# Mode selection in spinodal decomposition

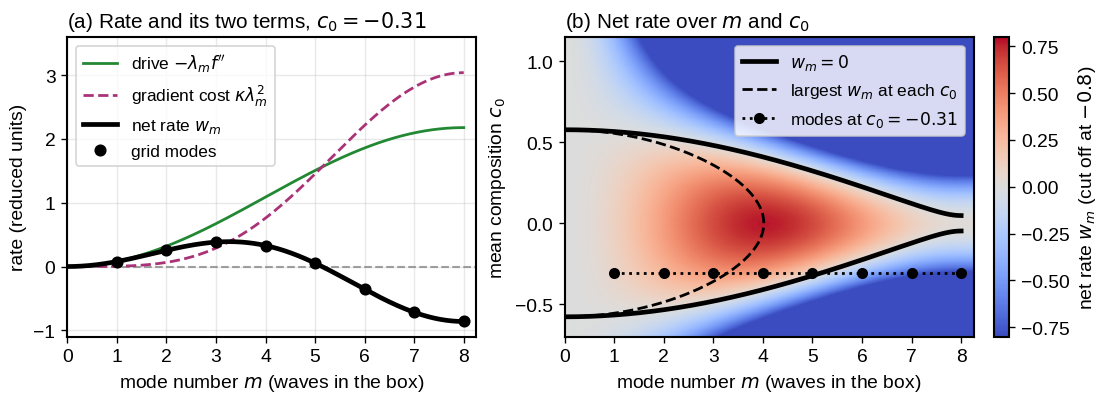

Spinodal decomposition is the separation of a mixture through the growth of small composition waves. The example is a linear stability calculation for the Cahn–Hilliard model in reduced units, on a periodic line of 16 points with spacing $h=1.4$. It describes a model mixture, and its rates hold only while the waves are weak.

## Two terms, one preferred wave

A wave that fits $m$ times into the box changes exponentially at the rate

$$w_m=-\lambda_m f''-\kappa\lambda_m^2,\qquad \lambda_m=\frac{4}{h^2}\sin^2\frac{\pi m}{16}.$$

Here $f''=1.5\,(3c_0^2-1)$ is the curvature of the free energy at the mean composition $c_0$, and $\kappa=0.73$ sets the cost of composition gradients. Where $f''<0$, the first term drives growth.

In panel (a), the green drive and the magenta cost cross where the black net rate passes through zero. The magenta curve also meets the black one exactly at its summit. This follows from the quadratic form: $w_m$ is largest when $\lambda_m=|f''|/(2\kappa)$, where the drive is twice the cost, so the net rate equals the cost.

The summit therefore lies at half the $\lambda_m$ of the zero crossing. In a continuum, $\lambda$ is the squared wavenumber, and the two mode numbers would differ by a factor $\sqrt2\approx1.41$. Dividing the positions read from the panel gives between 1.5 and 1.6. The excess comes from the grid, whose sine flattens $\lambda_m$ at short wavelengths and so undercharges steep gradients.

This changes which waves grow. With $f''\approx-1.07$ and box length $16h=22.4$, the continuum limit of growth would be

$$m=\frac{22.4}{2\pi}\sqrt{\frac{1.07}{0.73}}\approx4.3.$$

The last black dot above the zero line lies beyond this value: that mode grows on the grid but would decay in the continuum.

## The region of instability

Panel (b) repeats the calculation for every $c_0$; its dotted row is the composition of panel (a). The solid boundary encloses the growing waves. At its left end, where the wavelength becomes infinite and gradients cost nothing, it reaches the spinodal compositions $c_0=\pm1/\sqrt3$, at which $f''=0$.

The dashed line adds the fastest wave at each composition. Towards the spinodal it bends to small $m$, while the colour along it fades. The peak rate is $f''^2/(4\kappa)$, so halving the drive leaves only a quarter of the speed.

At the right end, the boundary leaves a narrow opening around $c_0=0$. There even the shortest wave on the grid, two spacings long, grows. The opening is a product of the discretisation: it closes once $4\kappa/h^2$ exceeds 1.5, that is, for $h$ below about 1.395. A very slight refinement of the grid restores a short-wave limit at every composition.

The run behind this took 0.24 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
